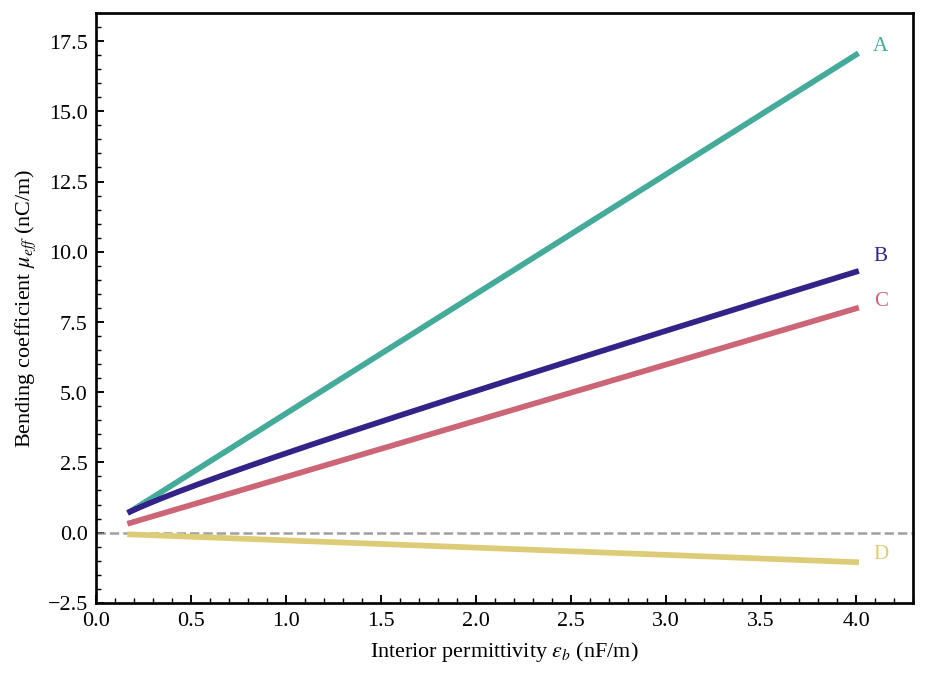

Bend a plate of thickness $t$ to curvature $\kappa$, with its electrodes short-circuited. The charge per area, divided by $\kappa$, is $\mu_{eff}$. How much of it comes from the surfaces?

Let $f_s$ be the rise in potential from interior to surface, per unit of stretch. Bending stretches the top face by $\kappa t/2$ and compresses the bottom face equally. Going from bottom to top, the two surface steps therefore add up to $\kappa t f_s$. The short circuit demands zero total voltage, so an interior field $E$ must cancel them:

$$\kappa t f_s - Et = 0 \quad\Rightarrow\quad E=\kappa f_s .$$

The thickness has dropped out. (The plate is taken to be so thick that the surface layers hardly affect its capacitance.) With the interior's own bending response $\mu_b\kappa$, the charge per area is $\epsilon_b E+\mu_b\kappa$, hence

$$\mu_{eff}=\mu_b+\epsilon_b f_s .\qquad\blacksquare$$

**Test.** The lines are calculated for a model plate 100 µm thick, with chosen parameters. C has inactive surfaces, A has thin piezoelectric surface layers, and D has the same layers with their sign reversed. Reversing $f_s$ must shift $\mu_{eff}$ equally far the other way, so C should lie midway between A and D at every $\epsilon_b$. At the right-hand ends, A is near 17 and D near −1 nC/m. Check where C ends.

**Estimate.** Half the A–D gap there is 9 nC/m, so

$$f_s\approx\frac{9\ \text{nC/m}}{4\ \text{nF/m}}\approx 2.25\ \text{V}.$$

Now find $f_s$ for B, whose surface properties fade gradually into the interior. Divide its height above C by $\epsilon_b$, again at the right-hand end. You should get a few tenths of a volt.

At the left-hand end B meets A, so there the two share one $f_s$. Towards the right, the B–C gap widens while B's $f_s$ falls: the gap grows more slowly than $\epsilon_b$. In B, a higher interior permittivity also raises the permittivity just below the surface, which weakens the potential step.